# Boron consumed and tungsten gained: scaling of a displacement reaction

## 1. Count electrons before thickness

Let WF$_6$ react with a flat layer of elemental boron:

$$\mathrm{WF_6 + 2\,B \rightarrow W + 2\,BF_3}.$$

The premises are that boron supplies every electron, all reduced tungsten stays in the film, all oxidized boron leaves as BF$_3$, and the area $A$ is constant. Both layers are uniform, with volumes per atom $V_s$ (substrate) and $V_M$ (metal).

**Predict:** which quantities can set the ratio of consumed thickness $t_c$ to deposited thickness $t_d$?

The dimensionless groups are $V_s/V_M$, $t_d^3/V_M$, and the oxidation states $n$ (metal in the halide) and $z$ (substrate in its product). In uniform layers, doubling the number of reaction events doubles both thicknesses, so $t_d^3/V_M$ drops out. Electron balance fixes the rest. The deposit holds $At_d/V_M$ atoms, each of which takes up $n$ electrons, and each of the $At_c/V_s$ lost substrate atoms gives up $z$:

$$n\frac{At_d}{V_M}=z\frac{At_c}{V_s}
\quad\Rightarrow\quad
r\equiv\frac{t_c}{t_d}=\frac{n}{z}\frac{V_s}{V_M}.$$

Here $n=6$ and $z=3$, so two boron atoms leave per tungsten atom. For a model boron–tungsten stack, take assumed atomic volumes of 7.5 Å$^3$ for boron and 16 Å$^3$ for tungsten. Then $r=$ 0.938. This number, and those below, belong to the model.

## 2. Small and large $r$

Let a fraction $\theta$ of an initial boron thickness $b_0$ be consumed. The metal thickness is $\theta b_0/r$, and the total height $H$ obeys

$$\frac{H}{b_0}=(1-\theta)+\frac{\theta}{r}.$$

**Predict:** which term leads when $r$ is small?

For fixed $0<\theta<1$:

- As $r\to0$, the metal term $\theta/r$ leads and the remaining boron, $1-\theta$, is the correction.
- As $r\to\infty$, the remaining boron leads and $\theta/r$ is the correction.
- The terms cross at $r=\theta/(1-\theta)$.

Solved for conversion, the layers are equally thick at

$$\theta_*=\frac{r}{1+r}=
\begin{cases}
r-r^2+\cdots, & r\ll1,\\
1-1/r+\cdots, & r\gg1.
\end{cases}$$

A separate boundary, $r=1$, divides stacks that grow in height from stacks that shrink. The model has $\theta_*=$ 0.484 and lies on the growing side.

## 3. Add a transport length

The ratio gives amounts but no times. For times, suppose that WF$_6$ permeates the tungsten and reacts at the buried boron interface. Let $x$ be the tungsten thickness, $c_0$ the WF$_6$ concentration at the outer face and $c_i$ that at the interface. With permeation coefficient $P$ and first-order surface rate coefficient $\kappa$, a steady flux $J$ satisfies

$$J=\frac{P(c_0-c_i)}{x}=\kappa c_i
\quad\Rightarrow\quad
J=\frac{\kappa c_0}{1+x/\ell},\qquad \ell=\frac P\kappa.$$

BF$_3$ escape is taken not to limit the rate. Time $t$ counts accumulated WF$_6$ exposure; the steady profile is taken to form at once in each dose, with no growth during purges.

**Predict:** what happens to the growth rate when $x=\ell$?

It is half its initial value $u=V_M\kappa c_0$. Integration of $dx/dt=V_MJ$ from $x(0)=0$ gives

$$x+\frac{x^2}{2\ell}=ut.$$

With $\xi=x/\ell$ and $\tau=ut/\ell$, the positive solution is $\xi=\sqrt{1+2\tau}-1$, and its limits are

$$\xi=\tau-\frac{\tau^2}{2}+\cdots\quad(\tau\ll1),$$

$$\xi=\sqrt{2\tau}-1+\frac{1}{2\sqrt{2\tau}}+\cdots\quad(\tau\gg1).$$

The leading laws $\tau$ and $\sqrt{2\tau}$ meet at $\tau=2$. Under these premises growth slows but continues while boron remains.

## 4. When does the boron run out?

**Predict:** does faster transport change the final tungsten thickness?

It does not. Exhaustion requires $rx=b_0$, so the final thickness is $x_e=b_0/r$, whatever the values of $P$, $\kappa$ and $c_0$. Transport changes the exposure needed. Define

$$\beta=\frac{x_e}{\ell}=\frac{b_0}{r\ell}.$$

The growth law then gives the exhaustion time

$$t_e=\frac{\ell}{u}\left(\beta+\frac{\beta^2}{2}\right).$$

Dimensional analysis alone would allow $ut_e/\ell$ to depend on $b_0/\ell$ and $r$ separately. The model merges them into $\beta$.

For small $\beta$ the interface reaction sets the leading term, with relative correction $\beta/2$. For large $\beta$ permeation sets it, with relative correction $2/\beta$. The terms are equal at $\beta=2$, which corresponds to the boron thickness

$$b_*=2r\ell.$$

## 5. Read off every exponent

Substituting $r$, $\ell$ and $u$ gives

$$t_e=\frac{z b_0}{nV_s\kappa c_0}
+\frac{z^2V_M b_0^2}{2n^2V_s^2Pc_0}.$$

**Predict:** which parameters disappear from each limiting law?

$V_M$ and $P$ are absent from the first term, and $\kappa$ is absent from the second. The table gives the power of each parameter in $t_e$, with the other listed parameters held fixed.

| Parameter | Small $\beta$ | Large $\beta$ | Effect of an increase on $\beta$ |
|---|---:|---:|---|
| $b_0$ | 1 | 2 | rises |
| $z$ | 1 | 2 | rises |
| $n$ | −1 | −2 | falls |
| $V_s$ | −1 | −2 | falls |
| $V_M$ | 0 | 1 | rises |
| $\kappa$ | −1 | 0 | rises |
| $P$ | 0 | −1 | falls |
| $c_0$ | −1 | −1 | unchanged |

The powers of $n$ and $z$ compare reactions with different integer oxidation states. Every parameter that raises $\beta$ does so in direct proportion, so its crossover value is its present value times $2/\beta$. For those that lower $\beta$, which enter inversely, the factor is $\beta/2$. The concentration $c_0$ has no crossover, because it multiplies both fluxes equally.

Between the limits, the local power of layer thickness is

$$\frac{d\ln t_e}{d\ln b_0}=1+\frac{\beta}{2+\beta}.$$

It rises from 1 to 2 and equals $3/2$ at the crossover.

## 6. Put numbers into the model

Choose a boron layer of 4 nm, an assumed transport length $\ell=$ 1 nm and an assumed initial growth rate $u=$ 0.2 nm/s.

**Predict:** is this layer on the reaction side or the permeation side of the crossover?

| Quantity | Model value |
|---|---:|
| Crossover boron thickness $b_*$ | 1.88 nm |
| Final tungsten thickness $x_e$ | 4.27 nm |
| Final height change $x_e-b_0$ | 0.267 nm |
| Transport parameter $\beta$ | 4.27 |
| Exhaustion exposure $t_e$ | 66.8 s |
| Reaction term alone | 21.3 s |
| Permeation term alone | 45.5 s |
| Local power of $b_0$ | 1.68 |

Since $b_0>b_*$, permeation contributes the larger term. The crossover value of $\ell$ at this boron thickness is 2.13 nm.

The full exposure $t_e$ follows the reaction term for thin boron and bends upward toward the steeper permeation term for thick boron; the two terms cross at $b_*$. All three are plotted against the initial boron thickness $b_0$ on logarithmic axes, with $r=$ 0.938, $\ell=$ 1 nm and $u=$ 0.2 nm/s held fixed.

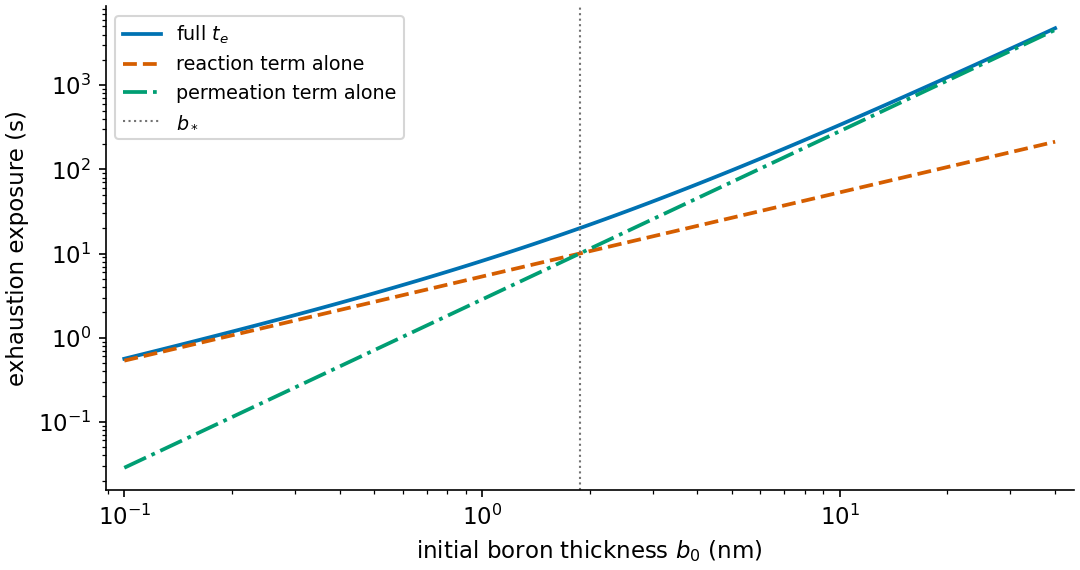

**Last prediction:** if the boron thickness doubles, by what factor does the exposure grow?

Replacing $\beta$ by $2\beta$ gives

$$\frac{t_e(2b_0)}{t_e(b_0)}=\frac{4(1+\beta)}{2+\beta}.$$

The factor is 3.36, between the reaction limit of 2 and the permeation limit of 4. The final tungsten thickness doubles, because the consumption ratio $r$ does not depend on the layer thickness.